# Valley splitting of a double-gate film: response to changes

## Question

An SiO₂/Si/SiO₂ film of thickness $L=$ 6 nm holds one electron in the valleys at $\pm k_0$ along the film normal. The two interfaces are mirror images. Predict the sign and size of the change in the valley splitting $E_v$ when

1. $L$ grows by 0.16 nm;
2. $L$ grows by 19 periods of the oscillation;
3. the coupling of the right interface is halved, its phase being kept;
4. the gates receive opposite sheet charges of 10¹² elementary charges per cm²;
5. the film is replaced by an atomic chain whose length is changed.

Assumed model parameters are $k_0=$ 9.8 nm⁻¹, interface phase $\varphi=$ 0.9 rad, coupling $|v|=$ 200 meV nm, barrier $U=$ 3 eV, and mass $m=$ 0.92 electron masses in film and barrier. They stay fixed unless a change is named.

## Starting result

Let $F$ be the normalised envelope, $p_{L,R}=F(\mp L/2)^2$ and $\theta=k_0L+\varphi$. Mirror symmetry makes the two interface phases opposite, so the matrix element between the valleys is

$$\Delta=|v|\left(p_R e^{i\theta}+p_L e^{-i\theta}\right),\qquad E_v=2|\Delta|.$$

In the barrier $F$ decays at the rate $\kappa=\sqrt{2mU}/\hbar$, for $U$ far above the envelope energies. Continuity of $F$ and $F'$ gives $p=F'^2/\kappa^2$ at each interface. To leading order in $1/(\kappa L)$, $F'$ is the hard-wall value, with $F'^2=2\pi^2/L^3$. Hence, with $E_1=\hbar^2\pi^2/(2mL^2)$,

$$p_L=p_R=p_0=\frac{2E_1}{UL},\qquad E_v=4|v|p_0|\cos\theta|\propto\frac{|\cos(k_0L+\varphi)|}{L^3}.$$

The period of the cosine factor in $L$ is $\pi/k_0=$ 0.321 nm. Here $E_1=$ 11.4 meV and $|\cos\theta|=$ 1.00, so the interference is constructive and $E_v=$ 1.01 meV.

## 1. Slightly thicker film

**Reasoning.** The added thickness is close to half a period. The two contributions turn from constructive to destructive interference, so $E_v$ collapses.

**Calculation.** The cosine factor becomes 0.0069 and $E_v=$ 0.0065 meV.

## 2. Whole periods added

**Reasoning.** The interference is unchanged, but the envelope density at the interfaces falls as $L^{-3}$. The splitting decreases.

**Calculation.** The new thickness is 12.1 nm. The factor $(L/L')^3$ is 0.122, so $E_v=$ 0.123 meV.

## 3. One coupling halved

**Reasoning.** The sign depends on thickness. At constructive interference the sum drops from $1+1$ to $1+\tfrac12$, a loss of one quarter. At destructive interference the cancellation $1-1$ becomes $1-\tfrac12$, so the splitting rises.

**Calculation.** Halving the right-hand term of $\Delta$ gives

$$E_v=2|v|p_0\sqrt{\tfrac54+\cos2\theta}.$$

At the original thickness $E_v$ falls to 0.757 meV. At the thickness of part 1 it rises from 0.0065 to 0.233 meV.

## 4. Transverse field

**Reasoning.** Let the force $g>0$ push the electron to the right. Multiply $-\frac{\hbar^2}{2m}F''-gzF=EF$ by $F'$ and integrate between the hard walls:

$$F'(L/2)^2-F'(-L/2)^2=\frac{2mg}{\hbar^2}\quad\Rightarrow\quad p_R-p_L=\frac gU.$$

Since $|\Delta|\ge|v|(p_R-p_L)$, we have $E_v\ge2|v|g/U$ for every phase. This exceeds the largest zero-field value $4|v|p_0$ if $gL>4E_1$. The field then raises the splitting, although it empties one interface.

**Calculation.** With the static dielectric constant 11.7 (compiled value, Ioffe Institute) and no other charge in the film, the field is 15.5 V/µm. Thus $gL=$ 92.8 meV, above $4E_1=$ 45.4 meV.

Put $s=(2mgL^3/\hbar^2)^{1/3}$ and $u=b-s(z/L+\tfrac12)$. The envelope is $F\propto\mathrm{Ai}(u)\mathrm{Bi}(b)-\mathrm{Bi}(u)\mathrm{Ai}(b)$, and $b$ is the largest root of $F=0$ at $u=b-s$. The Wronskian of Ai and Bi gives

$$r=\frac{p_L}{p_R}=\left[\frac{\mathrm{Bi}(b-s)}{\mathrm{Bi}(b)}\right]^2,\qquad p_R=\frac{g}{U(1-r)}.$$

Here $r=$ 0.020 and $E_v=$ 2.15 meV, a factor 2.13 above the starting value.

When $\theta$ varies at fixed $p_L,p_R$, the contrast $(E_{\max}-E_{\min})/(E_{\max}+E_{\min})$ equals $r$; without field it is 1. For $s\to\infty$, $b-s$ tends to the first zero of Ai while $b\to\infty$. Then $r\to0$: the oscillation dies and $E_v\to2|v|g/U$, independent of $L$.

The valley splitting $E_v$ is plotted against the film thickness $L$ without field, with the right coupling halved, and with opposite gate charges of 10¹² elementary charges per cm², all other model parameters being held at their assumed values. Without field it drops to zero near $L=$ 6.16 nm; halving one coupling lowers the maxima but lifts this minimum. With the gate charges only a weak oscillation remains, and the splitting never falls below $2|v|g/U$.

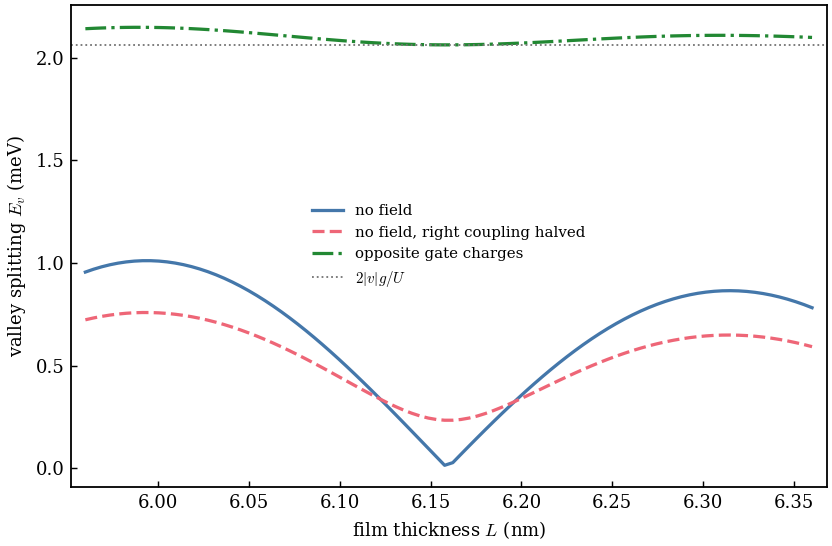

## 5. Atomic chain

**Reasoning.** Take one orbital per site, spacing $a$, and hoppings $-t$ to first and $+t$ to second neighbours, with $t>0$. The band $2t(\cos2ka-\cos ka)$ has two minima, at $\cos k_0a=\tfrac14$. For $N$ sites the wave function vanishes on two sites beyond each end. Combining wave numbers $(K\pm q)/a$ of equal energy, and writing $M=N+2$, gives

$$\sin qM=\mp\frac{\sin KM\,\sin q}{\sin K},\qquad \cos K\cos q=\cos k_0a,$$

with the upper sign for even states. The lowest pair has $q$ near $\pi/M$, and near the minimum the energy rises as $4tq^2\sin^2k_0a$. To leading order

$$E_v=\frac{16\pi^2t\,\sin k_0a\,|\sin KM|}{M^3},$$

with $K$ taken at $q=\pi/M$. As $M\to\infty$, $KM-k_0aM\to0$. This is the film's law with $L=Ma$ and $\varphi=\pi/2$.

**Calculation.** The formula and direct diagonalisation give:

| $N$ | $E_v/t$, formula | $E_v/t$, diagonalised |
|---|---|---|
| 104 | 1.28 × 10⁻⁴ | 1.28 × 10⁻⁴ |
| 110 | 4.05 × 10⁻⁶ | 4.05 × 10⁻⁶ |
| 116 | 9.30 × 10⁻⁵ | 9.30 × 10⁻⁵ |

The first lengthening nearly extinguishes the splitting. The second restores the interference, and the splitting stays below its first value because of the factor $M^{-3}$.